# Moisture limit for turning silica into oxynitride in cracked ammonia

I want to know whether the gas over a silica film at 1150 °C (1423.15 K) allows bulk silicon oxynitride to form by

$$2\,\mathrm{SiO_2} + 2\,\mathrm{NH_3} \rightarrow \mathrm{Si_2N_2O} + 3\,\mathrm{H_2O}.$$

My system is a model furnace. Dry ammonia enters at 100 kPa and cracks on its way to the film by $2\,\mathrm{NH_3} \rightarrow \mathrm{N_2} + 3\,\mathrm{H_2}$. Water joins the stream behind the inlet through a separate line. The total pressure is 100 kPa throughout. The readings at the film are:

| Gas at the film | Partial pressure (kPa) |
|---|---|
| NH₃ (residual) | 0.2 |
| H₂O | 1 |
| N₂ | 24.7 |
| H₂ | 74.1 |

**Conventions.** The gases are ideal, and the standard pressure is $p^\circ$ = 100 kPa. "Bulk" means that SiO₂ and Si₂N₂O are separate pure phases, each with activity 1. For the standard reaction Gibbs energy I take an assumed value, $\Delta G^\circ$ = 40 kJ per mole of Si₂N₂O formed. Then

$$K = \exp\left(-\frac{\Delta G^\circ}{RT}\right),$$

which gives $K$ = 0.0340. The limits in kPa below rest on this assumed value and belong to the model.

## Wrong attempt: its answer is wrong

*I keep this attempt to show the slip. Its limit and its verdict are both false.*

I start from the equilibrium condition

$$K = \frac{(p_{\mathrm{H_2O}}/p^\circ)^3}{(p_{\mathrm{NH_3}}/p^\circ)^2} = \frac{p_{\mathrm{H_2O}}^3}{p^\circ p_{\mathrm{NH_3}}^2}.$$

The furnace is fed with ammonia, so I enter the feed pressure:

$$p_{\mathrm{NH_3}} = p_{\mathrm{in}} \qquad \text{(wrong)}$$

Solving for the water pressure gives

$$p_{\mathrm{H_2O}}^{\mathrm{wrong}} = \left(K p^\circ p_{\mathrm{in}}^2\right)^{1/3},$$

or 32.4 kPa. The water reading of 1 kPa lies below this, and I conclude that bulk oxynitride can form. **That conclusion is wrong.**

## The symptom

The pressures don't add up. If ammonia at the film had its inlet pressure, the four gases there would sum to

$$p_{\mathrm{in}} + p_{\mathrm{H_2O}} + p_{\mathrm{N_2}} + p_{\mathrm{H_2}},$$

which is 199.8 kPa, while the total pressure is 100 kPa. With the residual ammonia reading the sum is 100.0 kPa, and the balance closes.

The nitrogen count shows where the ammonia went. Each N₂ molecule comes from two NH₃ molecules. If I set the ammonia consumed by the film to zero in this count, the cracked fraction is

$$x = \frac{2p_{\mathrm{N_2}}}{2p_{\mathrm{N_2}} + p_{\mathrm{NH_3}}},$$

or 99.6 %. The wrong attempt counts this ammonia as if it were still intact.

A second check points the same way. At a true limit, the reaction quotient of the gas at the film must equal $K$. If I put the wrong water limit together with the residual ammonia pressure, the quotient is $K(p_{\mathrm{in}}/p_{\mathrm{NH_3}})^2$, which is 2.50 × 10⁵ times $K$.

## The faulty line

The faulty line is $p_{\mathrm{NH_3}} = p_{\mathrm{in}}$. The equilibrium condition above it is sound, and so is the algebra below it. But the pressures in the condition belong to the gas in contact with the film, and the inlet gas has a different composition.

## Mended derivation

I let the reaction advance by a small extent $\xi$ at fixed temperature and total pressure $P$. During this step I hold the cracking frozen, so the amounts of N₂ and H₂ stay fixed. The ammonia amount changes by $-2\xi$ and the water amount by $+3\xi$. Up to a constant, the Gibbs energy is

$$G(\xi) = \xi\,\Delta G^\circ + RT\sum_i n_i \ln\frac{p_i}{p^\circ},$$

where the sum runs over the gases and $p_i = n_iP/\sum_j n_j$. Differentiation gives

$$\frac{dG}{d\xi} = \Delta G^\circ + RT\left(3\ln\frac{p_{\mathrm{H_2O}}}{p^\circ} - 2\ln\frac{p_{\mathrm{NH_3}}}{p^\circ}\right) + RT\sum_i n_i\frac{d\ln p_i}{d\xi}.$$

The last sum vanishes. Since $n_i/p_i$ has the same value for every gas, the sum is proportional to $\sum_i dp_i/d\xi$, and the total pressure is fixed. With

$$Q = \frac{p_{\mathrm{H_2O}}^3}{p^\circ p_{\mathrm{NH_3}}^2}$$

and $\Delta G^\circ = -RT\ln K$, what remains is

$$\frac{dG}{d\xi} = RT\ln\frac{Q}{K}.$$

At fixed temperature and pressure, the reaction can advance on its own only if $dG/d\xi < 0$, that is, if $Q < K$. Solving for the water pressure gives the moisture limit:

$$\boxed{p_{\mathrm{H_2O}} < \left(K p^\circ p_{\mathrm{NH_3}}^2\right)^{1/3}}$$

Both pressures are those at the film. I therefore enter the residual ammonia pressure of 0.2 kPa and get a limit of 0.514 kPa. The water reading of 1 kPa lies above it. In this gas the reaction can't form bulk oxynitride from silica.

The Gibbs energy confirms the sign. At the readings, $dG/d\xi$ is +23.6 kJ/mol, so the reaction is driven backwards, from oxynitride and water towards silica and ammonia.

I can also turn the limit round. At the measured water pressure, the film needs

$$p_{\mathrm{NH_3}} > \sqrt{\frac{p_{\mathrm{H_2O}}^3}{K p^\circ}},$$

or more than 0.542 kPa of ammonia that has survived to the film.

The moisture limit rises with the ammonia pressure at the film and meets the water reading of 1 kPa at 0.542 kPa of ammonia. The curve is drawn for 1150 °C and the assumed $\Delta G^\circ$ of 40 kJ/mol, and bulk oxynitride can form only below it. At the residual ammonia pressure the water reading lies above the curve, while at the inlet pressure it would lie far below.

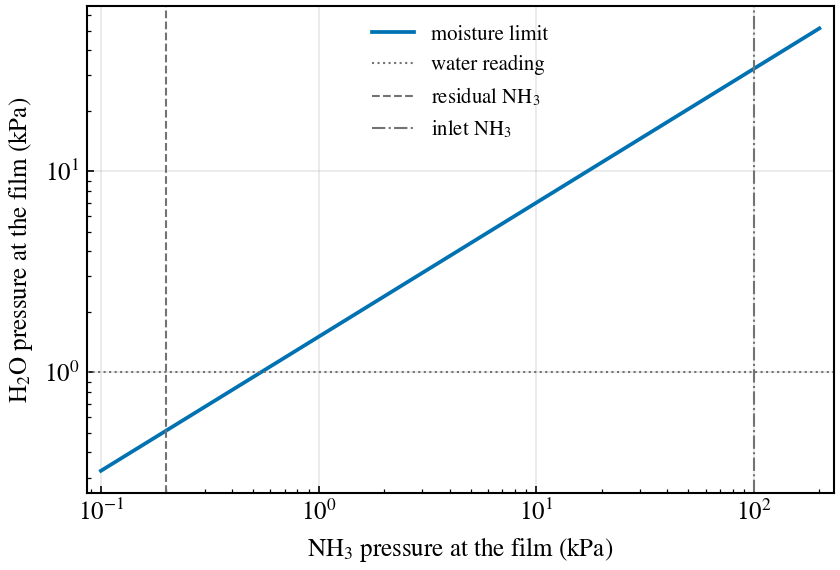

## Size of the error

| Quantity | Wrong, inlet NH₃ | Mended, residual NH₃ |
|---|---|---|
| NH₃ pressure used (kPa) | 100 | 0.2 |
| Water limit (kPa) | 32.4 | 0.514 |
| $dG/d\xi$ at the water reading (kJ/mol) | −123 | 23.6 |
| Bulk oxynitride by this reaction | allowed (false) | ruled out |

The ratio of the two limits is

$$\frac{p_{\mathrm{H_2O}}^{\mathrm{wrong}}}{p_{\mathrm{H_2O}}^{\mathrm{limit}}} = \left(\frac{p_{\mathrm{in}}}{p_{\mathrm{NH_3}}}\right)^{2/3}.$$

The slip thus makes the water limit too high by a factor of 63.0. $K$ has cancelled, so this factor doesn't depend on my assumed $\Delta G^\circ$. The same holds for the error in the driving force,

$$2RT\ln\frac{p_{\mathrm{in}}}{p_{\mathrm{NH_3}}},$$

which is 147 kJ/mol.

The verdict does depend on $\Delta G^\circ$. The slip reverses it whenever the water reading lies between the two limits. Solved for the Gibbs energy, this condition is

$$-RT\ln\frac{p_{\mathrm{H_2O}}^3}{p^\circ p_{\mathrm{NH_3}}^2} < \Delta G^\circ < -RT\ln\frac{p_{\mathrm{H_2O}}^3}{p^\circ p_{\mathrm{in}}^2},$$

a window from 16.4 to 163 kJ/mol for these readings. My assumed value of 40 kJ/mol lies inside it.